# The Maxwell–Jüttner relativistic ideal gas

## Statement

### Premises and conventions

The Maxwell–Jüttner gas is the classical ideal gas whose particles obey the energy–momentum relation of special relativity. The results below hold under four premises.

1. **Free particles.** $N$ identical particles of mass $m>0$ move in a container of volume $V$, without interaction and without external field. Each has $g$ spin states of equal energy. All quantities refer to the rest frame of the container.
2. **Canonical equilibrium at fixed particle number.** The gas is in equilibrium with a bath of temperature $T$ at rest in that frame. Particles are neither created nor destroyed, whatever the temperature.
3. **Boltzmann statistics.** A volume element $dV$ and a momentum element $d^3p$ contain $g\,dV\,d^3p/h^3$ one-particle states, and the identity of the particles is accounted for by a factor $1/N!$. Step 9 expresses this premise as a condition on the density.
4. **Thermodynamic limit.** $N$ and $V$ are taken large at fixed density $n=N/V$, so that $\ln N!$ is replaced by $N\ln N-N$.

Here $h$ is the Planck constant, $k$ the Boltzmann constant and $c$ the speed of light. A particle with momentum $\mathbf p$ of magnitude $p$ has the energy

$$\varepsilon=\sqrt{m^2c^4+p^2c^2}. \tag{1}$$

The rest energy is included in $\varepsilon$, in the internal energy $E$ and in the chemical potential $\mu$. The kinetic energy of the gas is $E_{\rm kin}=E-Nmc^2$. Angle brackets denote an average over the one-particle distribution.

Temperature enters through the ratio $z=mc^2/kT$, so that large $z$ means a cold gas. The modified Bessel functions of the second kind, and one ratio of them, are defined for $z>0$ by

$$K_\nu(z)=\int_0^\infty e^{-z\cosh\theta}\cosh\nu\theta\,d\theta,\qquad r(z)=\frac{K_1(z)}{K_2(z)}. \tag{2}$$

Where no argument is written it is $z$, and a prime denotes the derivative with respect to the argument.

### Results

**Partition function and distribution.** The one-particle partition function is

$$Z_1=4\pi gV\left(\frac{mc}{h}\right)^3\frac{K_2(z)}{z}. \tag{3}$$

The probability that a particle has its momentum in $d^3p$ is $f\,d^3p$, with the Maxwell–Jüttner distribution

$$f(\mathbf p)=\frac{z}{4\pi m^3c^3K_2(z)}\,e^{-\varepsilon/kT}. \tag{4}$$

**Equations of state.** The pressure $P$ and the energy obey

$$PV=NkT,\qquad \frac EN=mc^2\frac{K_3}{K_2}-kT=mc^2r+3kT. \tag{5}$$

The entropy and the chemical potential are

$$S=Nk\left[\ln\frac{Z_1}{N}+z\frac{K_3}{K_2}\right],\qquad \mu=kT\ln\frac{N}{Z_1}. \tag{6}$$

**Heat capacities and adiabatic index.** At constant volume and at constant pressure,

$$\frac{C_V}{Nk}=3+z^2(1-r^2)-3zr,\qquad C_P=C_V+Nk. \tag{7}$$

The adiabatic index, defined as $\gamma=-(\partial\ln P/\partial\ln V)_{S,N}$, satisfies at every finite, nonzero temperature

$$\gamma=\frac{C_P}{C_V}=1+\frac{Nk}{C_V},\qquad \frac43<\gamma<\frac53. \tag{8}$$

**Low temperature.** For $z\to\infty$,

$$\frac{E_{\rm kin}}{N}=\frac32kT\left[1+\frac{5}{4z}-\frac{5}{4z^2}+O(z^{-3})\right], \tag{9}$$

$$\frac{C_V}{Nk}=\frac32+\frac{15}{4z}-\frac{45}{8z^2}+O(z^{-3}),\qquad \gamma=\frac53-\frac{5}{3z}+\frac{20}{3z^2}+O(z^{-3}). \tag{10}$$

**High temperature.** For $z\to0$, with $o(z^2)$ a remainder whose ratio to $z^2$ tends to zero,

$$\frac{E}{NkT}=3+\frac{z^2}{2}+o(z^2),\qquad \frac{C_V}{Nk}=3-\frac{z^2}{2}+o(z^2),\qquad \gamma=\frac43+\frac{z^2}{18}+o(z^2). \tag{11}$$

## Proof

### Step 1. Relations among the Bessel functions

For $z>0$ the factor $e^{-z\cosh\theta}$ falls faster than any exponential of $\theta$. The integral (2) therefore converges and may be differentiated under the integral sign, and integrations by parts leave no boundary term at infinity.

Differentiation with respect to $z$ brings down a factor $-\cosh\theta$. The identity $2\cosh\theta\cosh\nu\theta=\cosh(\nu+1)\theta+\cosh(\nu-1)\theta$ then gives

$$K_\nu'=-\tfrac12\left(K_{\nu-1}+K_{\nu+1}\right).$$

The difference of the same two hyperbolic cosines is $2\sinh\theta\sinh\nu\theta$. Since $\sinh\theta\,e^{-z\cosh\theta}$ is the $\theta$ derivative of $-e^{-z\cosh\theta}/z$, and $\sinh\nu\theta$ vanishes at $\theta=0$, one integration by parts yields

$$K_{\nu+1}-K_{\nu-1}=2\int_0^\infty e^{-z\cosh\theta}\sinh\theta\sinh\nu\theta\,d\theta=\frac{2\nu}{z}K_\nu. \tag{12}$$

Using (12) to remove either neighbour from the derivative gives two equivalent forms,

$$K_\nu'=-K_{\nu+1}+\frac{\nu}{z}K_\nu=-K_{\nu-1}-\frac{\nu}{z}K_\nu. \tag{13}$$

Equation (12) with $\nu=2$ reads $K_3=K_1+4K_2/z$. Equation (13) gives $K_1'=-K_2+K_1/z$ and $K_2'=-K_1-2K_2/z$, which are inserted in the quotient rule $r'=K_1'/K_2-rK_2'/K_2$. The two results are

$$\frac{K_3}{K_2}=r+\frac4z,\qquad r'=r^2+\frac{3r}{z}-1. \tag{14}$$

### Step 2. The partition function

By premise 1 the energy of the gas is the sum of the one-particle energies (1). The canonical weight is then a product of $N$ equal factors, and premise 3 gives

$$Z_N=\frac{Z_1^N}{N!},\qquad Z_1=\frac{g}{h^3}\int dV\int d^3p\;e^{-\varepsilon/kT}.$$

The energy depends neither on position nor on the direction of the momentum. The position integral gives $V$ and the directions give $4\pi$, so that

$$Z_1=\frac{4\pi gV}{h^3}\int_0^\infty p^2e^{-\varepsilon/kT}\,dp.$$

Introduce the rapidity $\theta$ by $p=mc\sinh\theta$. Then $\varepsilon=mc^2\cosh\theta$ and $dp=mc\cosh\theta\,d\theta$, and the square root in (1) disappears:

$$Z_1=4\pi gV\left(\frac{mc}{h}\right)^3\int_0^\infty\sinh^2\theta\,\cosh\theta\;e^{-z\cosh\theta}\,d\theta.$$

From $\cosh3\theta=4\cosh^3\theta-3\cosh\theta$ and $\sinh^2\theta=\cosh^2\theta-1$ follows $\sinh^2\theta\cosh\theta=\tfrac14(\cosh3\theta-\cosh\theta)$. The definition (2) and the recurrence (12) now give

$$\int_0^\infty\sinh^2\theta\,\cosh\theta\;e^{-z\cosh\theta}\,d\theta=\frac{K_3-K_1}{4}=\frac{K_2}{z}, \tag{15}$$

which proves (3).

Because the canonical weight is a product, integration over all positions and over the momenta of the other particles leaves a distribution proportional to $e^{-\varepsilon/kT}$ for any one particle. By (15) the integral of this factor over momentum space is $4\pi m^3c^3K_2/z$. Division by it proves (4).

### Step 3. Thermodynamic functions

With premise 4 the Helmholtz free energy $F=-kT\ln Z_N$ becomes

$$F=-NkT\left[\ln\frac{Z_1}{N}+1\right]. \tag{16}$$

The volume enters through the factor $V$ in $Z_1$. Hence

$$P=-\left(\frac{\partial F}{\partial V}\right)_{T,N}=\frac{NkT}{V}.$$

This step makes no use of the form of $\varepsilon(p)$, so the thermal equation of state is the same as that of the nonrelativistic gas.

The canonical mean energy is minus the derivative of $\ln Z_N$ with respect to $1/kT$ at fixed $V$ and $N$. Since $z$ is $mc^2$ times this variable,

$$\frac EN=-mc^2\frac{d}{dz}\ln\frac{K_2}{z}=mc^2\left(\frac1z-\frac{K_2'}{K_2}\right).$$

The first form of (13) gives $K_2'/K_2=-K_3/K_2+2/z$, and $mc^2/z=kT$. Therefore

$$\frac EN=mc^2\frac{K_3}{K_2}-kT.$$

The first relation in (14) turns this into $mc^2r+3kT$, which completes the proof of (5). Adding $PV=NkT$ shows that the enthalpy is $E+PV=Nmc^2K_3/K_2$.

The entropy is $S=(E-F)/T$. The term $-NkT$ in $E$ cancels the term $+NkT$ in $-F$, and what remains is the first formula of (6). The second is the derivative $\mu=(\partial F/\partial N)_{T,V}$ of (16), taken with $Z_1$ independent of $N$.

### Step 4. Velocities and equipartition

Hamilton's equations give the velocity components $v_i=\partial\varepsilon/\partial p_i=p_ic^2/\varepsilon$. The speed is thus $v=c\tanh\theta$, which is less than $c$ for every momentum. By (4), the probability of a rapidity in $d\theta$ is $(z/K_2)\sinh^2\theta\cosh\theta\,e^{-z\cosh\theta}d\theta$. With the substitution $t=\cosh\theta-1$, for which $\sinh^2\theta=t(t+2)$, the mean speed is

$$\frac{\langle v\rangle}{c}=\frac{z\,e^{-z}}{K_2}\int_0^\infty t(t+2)\,e^{-zt}\,dt=\frac{2(1+z)\,e^{-z}}{z^2K_2}. \tag{17}$$

The distribution (4) satisfies $v_if=-kT\,\partial f/\partial p_i$. Multiply by $p_i$ and integrate by parts. The boundary terms vanish because $f$ decays exponentially, and $f$ is normalised, so for each Cartesian component separately

$$\langle p_iv_i\rangle=-kT\int p_i\frac{\partial f}{\partial p_i}\,d^3p=kT. \tag{18}$$

This is the equipartition theorem for the relativistic gas. It gives a second derivation of the pressure. Particles with momentum in $d^3p$ and $v_i>0$ strike a unit area of a wall normal to axis $i$ at the rate $nv_if\,d^3p$, and each transfers the momentum $2p_i$ on specular reflection. Since $f$ is even in $p_i$, the integral over this half of momentum space is $P=n\langle p_iv_i\rangle=nkT$.

Summing (18) over the three components gives $\langle p^2c^2/\varepsilon\rangle=3kT$. With $p^2c^2=\varepsilon^2-m^2c^4$ this becomes $\langle\varepsilon\rangle=3kT+m^2c^4\langle1/\varepsilon\rangle$. Comparison with (5) identifies the Bessel ratio as the mean reciprocal Lorentz factor:

$$r=\left\langle\frac{mc^2}{\varepsilon}\right\rangle. \tag{19}$$

### Step 5. Heat capacities and adiabats

At fixed $N$ the energy (5) is a function of temperature alone. Differentiating $E/N=mc^2r+3kT$ with $dz/dT=-z/T$ gives

$$\frac{C_V}{Nk}=3-z^2r'. \tag{20}$$

Insertion of $r'$ from (14) proves the first part of (7). The enthalpy is $E+NkT$, and its temperature derivative at constant pressure is $C_P=C_V+Nk$, the second part.

In a reversible adiabatic change at fixed $N$, the first law reads $dE=-P\,dV$. With $dE=C_V\,dT$ and $P=NkT/V$ this is

$$\frac{C_V}{Nk}\,d\ln T=-d\ln V. \tag{21}$$

The equation of state gives $d\ln P=d\ln T-d\ln V$. Eliminating $d\ln T$ leaves

$$d\ln P=-\left(1+\frac{Nk}{C_V}\right)d\ln V,$$

which proves the equalities in (8).

The index $\gamma$ depends on temperature and so changes along an adiabat. The integrated form of (21) follows from holding the entropy (6) constant. With (3), and after exponentiation, it is

$$V\,\frac{K_2(z)}{z}\exp\!\left[z\frac{K_3(z)}{K_2(z)}\right]=\text{constant}. \tag{22}$$

### Step 6. Distribution of kinetic energy and bounds on the index

Let $x=(\varepsilon-mc^2)/kT$ be the kinetic energy of a particle in units of $kT$, and let $y=x/z$ be the same energy in units of $mc^2$. Equation (1) gives $p=mc\sqrt{2y(1+y/2)}$ and $p\,dp=m^2c^2(1+y)\,dy$. Their product is

$$p^2dp=\sqrt2\,(mc)^3\,y^{1/2}\varphi(y)\,dy,\qquad \varphi(y)=(1+y)\sqrt{1+\tfrac12y}.$$

The probability density of $x$ is therefore

$$w(x)=\frac{x^{1/2}\varphi(x/z)\,e^{-x}}{I_0},\qquad I_j=\int_0^\infty x^{j+1/2}\varphi(x/z)\,e^{-x}\,dx, \tag{23}$$

and its moments are $\langle x^j\rangle=I_j/I_0$. Writing the integral (15) in the variable $x$ gives $K_2/z=\sqrt2\,z^{-3/2}e^{-z}I_0$, that is,

$$I_0=\sqrt{z/2}\;e^{z}K_2. \tag{24}$$

The bounds rest on two properties of the covariance $\operatorname{Cov}(A,B)=\langle AB\rangle-\langle A\rangle\langle B\rangle$ of functions of the particle energy. First, multiplying out the brackets shows that

$$\operatorname{Cov}(A,B)=\frac12\iint[A(x_1)-A(x_2)]\,[B(x_1)-B(x_2)]\,w(x_1)\,w(x_2)\,dx_1dx_2.$$

The covariance is thus positive if both functions are strictly increasing, and negative if one is strictly increasing and the other strictly decreasing.

Second, let $A$ be a function of the momentum that does not contain $z$. Its average is a quotient of two momentum integrals with the weight $e^{-z\varepsilon/mc^2}$, and differentiation of numerator and denominator gives

$$\frac{d\langle A\rangle}{dz}=-\operatorname{Cov}\!\left(A,\frac{\varepsilon}{mc^2}\right). \tag{25}$$

The choice $A=\varepsilon$, with $dz/dT=-z/T$, gives $C_V/N=\operatorname{Cov}(\varepsilon,\varepsilon)/kT^2$. A constant shift of the energy leaves its variance unchanged, so

$$\frac{E_{\rm kin}}{NkT}=\langle x\rangle,\qquad \frac{C_V}{Nk}=\langle x^2\rangle-\langle x\rangle^2. \tag{26}$$

**Upper bound on the heat capacity.** Take $A=mc^2/\varepsilon$ in (25). Its average is $r$ by (19). It decreases strictly with the energy, so the covariance is negative and $r'>0$. Equation (20) then gives $C_V<3Nk$.

**Lower bound on the heat capacity.** Logarithmic differentiation of (23) gives

$$\frac{d}{dx}(xw)=(a-x)\,w,\qquad a(x)=\frac32+\frac{x}{z+x}+\frac{x}{2(2z+x)}.$$

The function $a$ increases strictly from $3/2$ at $x=0$ towards $3$ as $x\to\infty$. Since $xw$ vanishes at both ends of the range, integration gives $\langle x\rangle=\langle a\rangle$, and hence

$$\tfrac32NkT<E_{\rm kin}<3NkT. \tag{27}$$

In the same way, integration of $d(x^2w)/dx=(x+xa-x^2)\,w$ gives $\langle x^2\rangle=\langle x\rangle+\langle xa\rangle$. Subtract $\langle x\rangle^2=\langle x\rangle\langle a\rangle$ and use (26):

$$\frac{C_V}{Nk}=\langle x\rangle+\operatorname{Cov}(x,a)>\langle x\rangle>\frac32. \tag{28}$$

The covariance is positive because $x$ and $a$ both increase strictly.

The two bounds together read $3/2<C_V/Nk<3$. Insertion in $\gamma=1+Nk/C_V$ proves the inequalities in (8). Since $PV/E_{\rm kin}=1/\langle x\rangle$, equation (28) has the further consequence

$$\gamma-1<\frac{PV}{E_{\rm kin}}. \tag{29}$$

### Step 7. The low-temperature expansion

With $\sigma=1+y/2$ the function $\varphi$ equals $2\sigma^{3/2}-\sigma^{1/2}$. Its third derivative with respect to $y$ is $-\tfrac{3}{64}(2\sigma^{-3/2}+\sigma^{-5/2})$, which is bounded for $y\ge0$. Taylor's theorem therefore gives

$$\varphi(y)=1+\frac54y+\frac{7}{32}y^2+R(y),$$

where $|R(y)|$ is at most a constant times $y^3$ on the whole half-line. Insert this in (23) with $y=x/z$. Each power of $x$ integrates to a gamma function, and the remainder contributes at most a constant times $z^{-3}$. With $b=j+\tfrac32$ and $\Gamma(b+1)=b\,\Gamma(b)$,

$$I_j=\Gamma(b)\left[1+\frac{5b}{4z}+\frac{7b(b+1)}{32z^2}+O(z^{-3})\right].$$

The three integrals needed are, up to remainders of order $z^{-3}$,

$$\begin{aligned}
I_0&=\Gamma(\tfrac32)\left[1+\frac{15}{8z}+\frac{7}{32}\cdot\frac{15}{4z^2}\right],\\
I_1&=\tfrac32\,\Gamma(\tfrac32)\left[1+\frac{25}{8z}+\frac{7}{32}\cdot\frac{35}{4z^2}\right],\\
I_2&=\tfrac{15}{4}\,\Gamma(\tfrac32)\left[1+\frac{35}{8z}+\frac{7}{32}\cdot\frac{63}{4z^2}\right].
\end{aligned}$$

A series $1+A_1/z+A_2/z^2$ divided by $1+B_1/z+B_2/z^2$ has the first coefficient $A_1-B_1$ and the second coefficient $A_2-B_2-B_1(A_1-B_1)$. To the same order, this rule gives

$$\langle x\rangle=\frac32\left[1+\frac{5}{4z}-\frac{5}{4z^2}\right],\qquad \langle x^2\rangle=\frac{15}{4}\left[1+\frac{5}{2z}-\frac{33}{16z^2}\right].$$

By (26) the first of these is (9). Its square is $\tfrac94[1+5/(2z)-15/(16z^2)]$, and subtraction from the second gives

$$\frac{C_V}{Nk}=\frac32\left[1+\frac{5}{2z}-\frac{15}{4z^2}+O(z^{-3})\right].$$

The reciprocal of the bracket is $1-5/(2z)+10/z^2+O(z^{-3})$. Multiplying it by $2/3$ and adding $1$ gives $\gamma$, and (10) is proved.

The expansion of $I_0$, inserted through (24) in (3) with $\Gamma(\tfrac32)=\sqrt\pi/2$, yields

$$Z_1=\frac{gV}{\lambda^3}\,e^{-z}\left[1+\frac{15}{8z}+O(z^{-2})\right],\qquad \lambda=\frac{h}{\sqrt{2\pi mkT}}.$$

The leading term is the nonrelativistic partition function, with thermal wavelength $\lambda$, multiplied by the Boltzmann factor of the rest energy. In the limit $z\to\infty$ the density (23) becomes the Maxwell energy distribution $x^{1/2}e^{-x}/\Gamma(\tfrac32)$. The mean speed (17) approaches $\sqrt{8kT/\pi m}$, and (21) integrates to $VT^{3/2}=\text{constant}$.

### Step 8. The high-temperature limit

Put $\xi=z\sinh\theta=pc/kT$ in the definition (2) of $K_1$ and in the integral (15). Since $z\cosh\theta=\sqrt{\xi^2+z^2}$ and $d\xi=z\cosh\theta\,d\theta$,

$$zK_1=\int_0^\infty e^{-\sqrt{\xi^2+z^2}}\,d\xi,\qquad z^2K_2=\int_0^\infty\xi^2e^{-\sqrt{\xi^2+z^2}}\,d\xi.$$

The integrands are bounded by the integrable functions $e^{-\xi}$ and $\xi^2e^{-\xi}$, and tend to them as $z\to0$. By the dominated convergence theorem $zK_1\to1$ and $z^2K_2\to2$, so that $r=z/2+o(z)$.

Equation (5) can be written $E/NkT=3+zr$, which gives the first formula of (11). In (7) the term $z^2(1-r^2)$ is $z^2+o(z^2)$ and the term $3zr$ is $\tfrac32z^2+o(z^2)$, which gives the second. Its reciprocal is $Nk/C_V=\tfrac13+z^2/18+o(z^2)$, which gives the third.

In this limit $Z_1$ approaches $8\pi gV(kT/hc)^3$, which is independent of the mass. The pressure approaches one third of the energy density $E/V$, and (21) integrates to $VT^3=\text{constant}$. The index $\gamma$ is a continuous function of $T$ with the limits $5/3$ and $4/3$. It therefore takes every value between them, and neither bound in (8) can be tightened.

The index passes $3/2$, midway between its limits, at $z$ = 5.8, where $kT$ is still well below the rest energy. The figure shows $\gamma$ from (7) and (8) against $z$, the only parameter on which it depends, with the hot gas on the left. The second curve, $1+PV/E_{\rm kin}$, has the same two limits but lies above $\gamma$ at every finite temperature, as (29) requires.

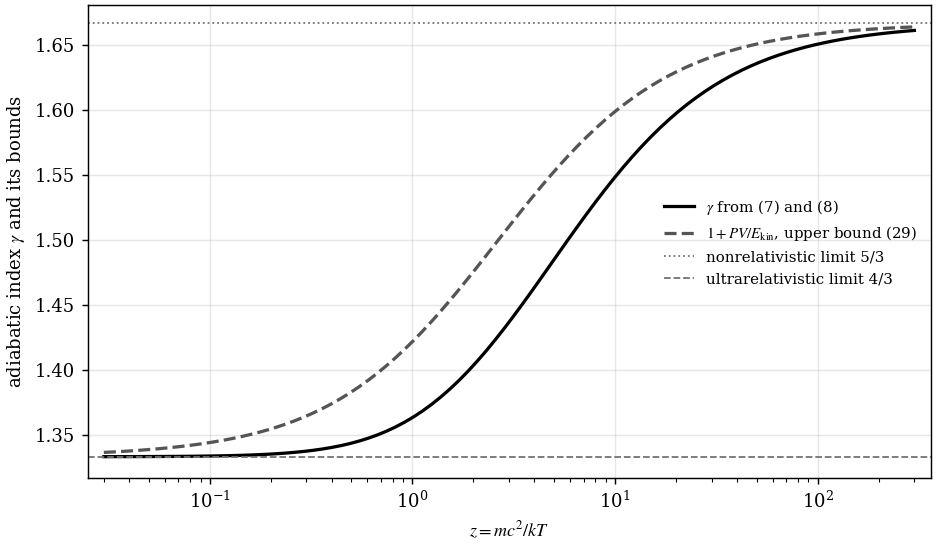

### Step 9. The condition for Boltzmann statistics

The mean number of particles in a one-particle state of energy $\varepsilon$ is $(N/Z_1)e^{-\varepsilon/kT}$. By (3) and (6) this equals $\eta e^{-x}$, with the degeneracy parameter

$$\eta=e^{(\mu-mc^2)/kT}=\frac{n}{4\pi g}\left(\frac{h}{mc}\right)^3\frac{z\,e^{-z}}{K_2}. \tag{30}$$

For free particles at the same $\mu$ and $T$, the Fermi–Dirac and Bose–Einstein occupation numbers are $\eta e^{-x}/(1\pm\eta e^{-x})$, with the upper sign for fermions. Since $x\ge0$, their ratio to the Boltzmann value differs from $1$ by at most $\eta/(1-\eta)$ in every state, provided that $\eta<1$. Premise 3 thus corresponds to $\eta\ll1$, a condition that can be met at any $z$ by a low enough density.

## Numerical illustration: electrons in galaxy cluster gas

Model the electrons of a hot galaxy cluster gas as a uniform system that obeys premises 1 to 4, with $g=2$, a thermal energy $kT$ of 10 keV and an assumed density of 0.001 cm⁻³. The values below are those of this model.

The temperature is 1.16 × 10⁸ K. The electron rest energy is 511.0 keV, so $z$ = 51.10. Equation (30) gives $\eta$ = 1.6 × 10⁻³¹, which meets the condition of Step 9. From (5) the pressure is 1.60 × 10⁻¹² Pa, and from (6) the entropy per electron is 73.4 in units of $k$.

The Bessel ratios are $r$ = 0.97135 and $K_3/K_2$ = 1.04963. The table compares the closed forms (5), (7) and (8) with the expansions (9) and (10), cut off at successive orders.

| Quantity | Nonrelativistic | Through $1/z$ | Through $1/z^2$ | Closed form |
|---|---|---|---|---|
| $E_{\rm kin}/N$ in keV | 15.000 | 15.367 | 15.360 | 15.360 |
| $C_V/Nk$ | 1.5000 | 1.5734 | 1.5712 | 1.5713 |
| $\gamma$ | 1.6667 | 1.6341 | 1.6366 | 1.6364 |

The kinetic energy exceeds its nonrelativistic value by 2.4 % and the heat capacity by 4.8 %. The second excess is about twice the first, in line with the relative corrections $5/(4z)$ and $5/(2z)$ found in Step 7. The ratio $PV/E_{\rm kin}$ is 0.6510, larger than $\gamma-1$ = 0.6364, as (29) requires.

The mean speed (17) is 0.2195 times $c$, below the Maxwell value of 0.2232 times $c$ at the same temperature. The fraction of electrons with kinetic energy above 100 keV is the integral of (23) upwards from $x$ = 10. It equals 2.10 × 10⁻⁴, against 1.70 × 10⁻⁴ for the Maxwell distribution, and is thus larger by 23 %.

Finally, let the electrons be compressed reversibly to 1/8 of their volume, without exchange of heat with any other component. Solving (22) for the final state gives $z$ = 14.36, that is, $kT$ = 35.6 keV. The nonrelativistic law $VT^{3/2}=\text{constant}$ would give 40 keV. The relativistic temperature is the lower one because, by (21), the rise of $\ln T$ for a given decrease of $\ln V$ is inversely proportional to $C_V$, and $C_V$ exceeds $\tfrac32Nk$ along the whole path. During this compression the adiabatic index falls from 1.636 to 1.576.